# Period of a threshold-switch relaxation oscillator

## Result

A constant source $V_s$ feeds a node through a load resistor $R_L$. Between the node and ground lie, in parallel, a capacitor $C$ and a threshold switch with threshold voltage $V_{th}$, holding voltage $V_h$ and on-state resistance $R_{on}$. The off state carries no current. Define

$$
R_p=\frac{R_LR_{on}}{R_L+R_{on}},\qquad V_{on}=\frac{V_sR_{on}}{R_L+R_{on}} .
$$

The circuit oscillates if and only if

$$
V_s>V_{th}\quad\text{and}\quad V_{on}<V_h, \tag{1}
$$

and its period is then

$$
T=R_LC\,\ln\frac{V_s-V_h}{V_s-V_{th}}+R_pC\,\ln\frac{V_{th}-V_{on}}{V_h-V_{on}} . \tag{2}
$$

The first term is the time $t_{off}$ spent in the off state, during which the capacitor charges. The second is the time $t_{on}$ spent in the on state, during which it discharges.

With all other parameters fixed, the period is shortest at the source voltage

$$
V_s^{*}=\frac{V_{th}V_h}{V_{th}+V_h}\left(2+\frac{R_L}{R_{on}}\right), \tag{3}
$$

provided that some source voltage satisfies (1).

## Premises and conventions

The node voltage $v(t)$ is measured from ground. It is the voltage across both the capacitor and the switch. Currents into the capacitor and into the switch count as positive when they flow from the node to ground.

1. The quantities $V_s$, $R_L$, $C$ and $R_{on}$ are positive constants, and $0<V_h<V_{th}$.
2. In the off state the switch current is $i=0$. In the on state it is $i=v/R_{on}$.
3. The switch turns on when $v$ rises to $V_{th}$ and turns off when $v$ falls to $V_h$. Between these events it keeps its state.
4. Each change of state takes no time, and $V_{th}$ and $V_h$ are the same in every cycle.
5. The circuit starts with an uncharged capacitor, $v(0)=0$, and the switch off.

"Oscillates" means that the switch turns on and off again without end.

## Proof of the period

### Circuit equation

The load delivers the current $(V_s-v)/R_L$ to the node. By Kirchhoff's current law this equals the sum of the capacitor and switch currents:

$$
C\frac{dv}{dt}=\frac{V_s-v}{R_L}-i . \tag{4}
$$

All currents in (4) are finite, so $v$ cannot jump when the switch changes state. The final voltage of one phase is therefore the initial voltage of the next.

### Time to reach a given voltage

Both phases will lead to an equation of the form

$$
\tau\frac{dv}{dt}=v_\infty-v,\qquad v(0)=a, \tag{5}
$$

with constants $\tau>0$ and $v_\infty$. Here $t$ is counted from the start of the phase. Multiplying by $e^{t/\tau}/\tau$ and collecting terms gives

$$
\frac{d}{dt}\left[(v-v_\infty)e^{t/\tau}\right]=0 .
$$

The bracket keeps its initial value $a-v_\infty$, and hence

$$
v(t)=v_\infty+(a-v_\infty)e^{-t/\tau}. \tag{6}
$$

Let $b\neq a$ be a target voltage. If $a=v_\infty$, the voltage stays at $a$ and never reaches $b$. Otherwise, setting $v(t)=b$ in (6) requires

$$
e^{-t/\tau}=\frac{b-v_\infty}{a-v_\infty}.
$$

For $t>0$ the left side takes every value between 0 and 1, each of them once. The target is therefore reached if and only if $b$ lies strictly between $a$ and $v_\infty$. Taking the logarithm then gives

$$
t_{a\to b}=\tau\ln\frac{v_\infty-a}{v_\infty-b}. \tag{7}
$$

### Off state: charging

With $i=0$, multiplying (4) by $R_L$ gives

$$
R_LC\frac{dv}{dt}=V_s-v .
$$

This is (5) with $\tau=R_LC$ and $v_\infty=V_s$. The phase begins when the switch turns off, at $a=V_h$, and ends when it turns on, at $b=V_{th}$. Since $V_h<V_{th}$, the target lies strictly between $V_h$ and $V_s$ exactly when $V_s>V_{th}$. Equation (7) then yields

$$
t_{off}=R_LC\ln\frac{V_s-V_h}{V_s-V_{th}} . \tag{8}
$$

### On state: discharging

With $i=v/R_{on}$, equation (4) becomes

$$
C\frac{dv}{dt}=\frac{V_s}{R_L}-v\left(\frac1{R_L}+\frac1{R_{on}}\right).
$$

The bracket equals $1/R_p$. The definitions also give $V_{on}=V_sR_p/R_L$, so that $V_s/R_L=V_{on}/R_p$. Therefore

$$
R_pC\frac{dv}{dt}=V_{on}-v . \tag{9}
$$

This is (5) with $\tau=R_pC$ and $v_\infty=V_{on}$. The source remains connected during the discharge, which is why the voltage tends to $V_{on}$ and not to zero.

The phase runs from $a=V_{th}$ to $b=V_h$. The target lies strictly between $V_{th}$ and $V_{on}$ exactly when $V_{on}<V_h$. Equation (7), with the signs of numerator and denominator both reversed, gives

$$
t_{on}=R_pC\ln\frac{V_{th}-V_{on}}{V_h-V_{on}} . \tag{10}
$$

### Closing the cycle

Suppose that (1) holds. From $v(0)=0$ in the off state, the voltage rises towards $V_s$ and reaches $V_{th}$, because $0<V_{th}<V_s$. The switch turns on, and after the time $t_{on}$ it turns off at $V_h$. After a further time $t_{off}$ it turns on again at $V_{th}$.

The voltage and the switch state are now the same as at the first turn-on. Equation (4) and the switching rules do not depend explicitly on time, so the motion repeats with period $t_{on}+t_{off}$. Within one such interval the switch turns on once, so no shorter period exists. Adding (8) and (10) proves (2).

### Necessity of the two conditions

If $V_s\le V_{th}$, the first charging from zero never reaches $V_{th}$, and the switch stays off. If $V_s>V_{th}$ but $V_{on}\ge V_h$, the switch turns on once. The voltage then never falls to $V_h$, and the switch stays on. Both conditions in (1) are thus necessary.

The second condition can be rearranged as

$$
\frac{V_s-V_h}{R_L}<\frac{V_h}{R_{on}} .
$$

At the holding voltage, the load must supply less current than the on-state switch draws. The capacitor supplies the difference and so is still discharging when $v$ reaches $V_h$.

## Source-voltage window and shortest period

Solving the second condition for $V_s$ turns (1) into

$$
V_{th}<V_s<V_h\left(1+\frac{R_L}{R_{on}}\right). \tag{11}
$$

This window contains a source voltage if and only if $R_L/R_{on}>V_{th}/V_h-1$.

Put $\rho=R_{on}/(R_L+R_{on})$, so that $0<\rho<1$, $V_{on}=\rho V_s$ and $R_p=\rho R_L$. Equation (2) becomes

$$
\frac{T}{R_LC}=\ln\frac{V_s-V_h}{V_s-V_{th}}+\rho\ln\frac{V_{th}-\rho V_s}{V_h-\rho V_s}.
$$

Differentiating with respect to $V_s$ and combining the fractions from each logarithm gives

$$
\frac{1}{R_LC}\frac{dT}{dV_s}=(V_{th}-V_h)\left[\frac{\rho^2}{A}-\frac1B\right],
$$

$$
A=(V_{th}-\rho V_s)(V_h-\rho V_s),\qquad B=(V_s-V_h)(V_s-V_{th}).
$$

Inside the window both $A$ and $B$ are positive. The derivative therefore has the sign of $\rho^2B-A$. On expansion the terms in $V_s^2$ cancel, leaving

$$
\rho^2B-A=(1-\rho)\left[\rho V_s(V_{th}+V_h)-(1+\rho)V_{th}V_h\right]. \tag{12}
$$

The right side is negative below and positive above

$$
V_s^{*}=\frac{1+\rho}{\rho}\,\frac{V_{th}V_h}{V_{th}+V_h}.
$$

Since $1/\rho=1+R_L/R_{on}$, this is (3).

It remains to show that $V_s^{*}$ lies in the window. A non-empty window means $V_{th}<V_h/\rho$, or $\rho V_{th}<V_h$. The inequality $V_s^{*}>V_{th}$ is equivalent to $(1+\rho)V_h>\rho(V_{th}+V_h)$, which reduces to $V_h>\rho V_{th}$. The inequality $V_s^{*}<V_h/\rho$ is equivalent to $(1+\rho)V_{th}<V_{th}+V_h$, which reduces to the same condition. The period thus falls up to $V_s^{*}$ and rises beyond it, which proves (3).

The two sides of the minimum have different causes. Raising $V_s$ shortens the charging time, because the load current grows. It also raises $V_{on}$ towards $V_h$ and so lengthens the discharge.

## Numerical illustration: model of a B–Te selector circuit

Consider a model threshold switch in the role of a B–Te selector, with an external capacitor of 1 nF. The remaining parameters are assumed: $V_{th}$ = 1.2 V, $V_h$ = 0.6 V, $R_{on}$ = 1000 Ω, $R_L$ = 10000 Ω and $V_s$ = 2 V. The results belong to this model.

The on-state parameters are $R_p$ = 909 Ω and $V_{on}$ = 0.182 V. By (11) the source voltage must lie between 1.2 V and 6.60 V. The chosen value does, so the circuit oscillates. Equations (8), (10) and (2) give:

| Quantity | Value |
|---|---|
| Charging time $t_{off}$ | 5.60 µs |
| Discharging time $t_{on}$ | 0.809 µs |
| Period $T$ | 6.41 µs |
| Frequency $1/T$ | 156 kHz |

The switch is on for 12.6 % of each cycle. By (3), the shortest period of this model is reached at $V_s^{*}$ = 4.80 V, where (2) gives $T$ = 2.94 µs.

While the charging time $t_{off}$ falls with increasing source voltage, the discharging time $t_{on}$ rises, and their sum $T$ passes through its minimum at $V_s^{*}$. All three times are plotted on a logarithmic scale against $V_s$ within the window (11), with $C$ = 1 nF, $R_L$ = 10000 Ω, $R_{on}$ = 1000 Ω, $V_{th}$ = 1.2 V and $V_h$ = 0.6 V held fixed. Charging takes up most of the period near the lower end of the window, and discharging does so near the upper end.

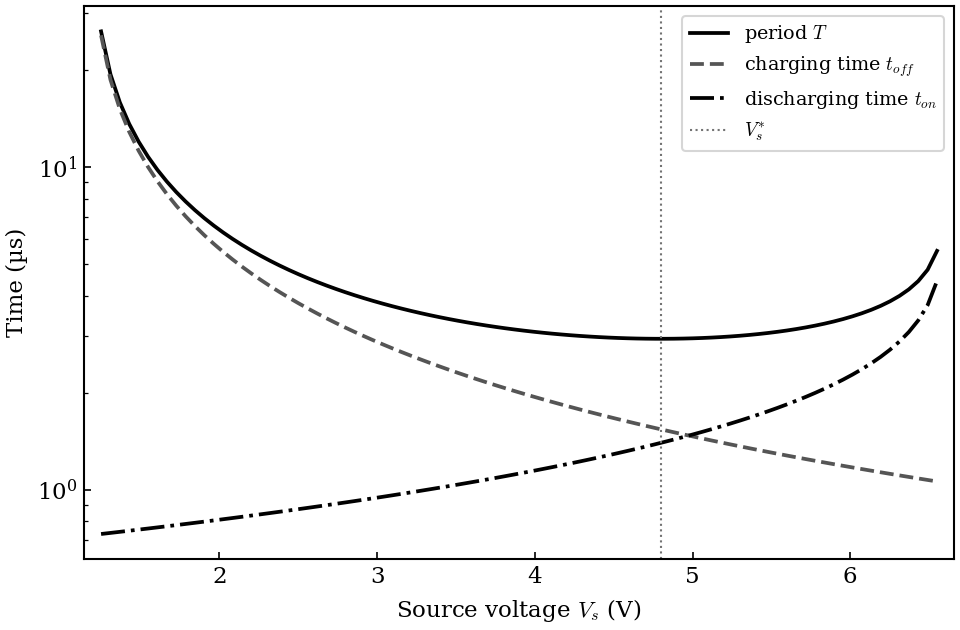

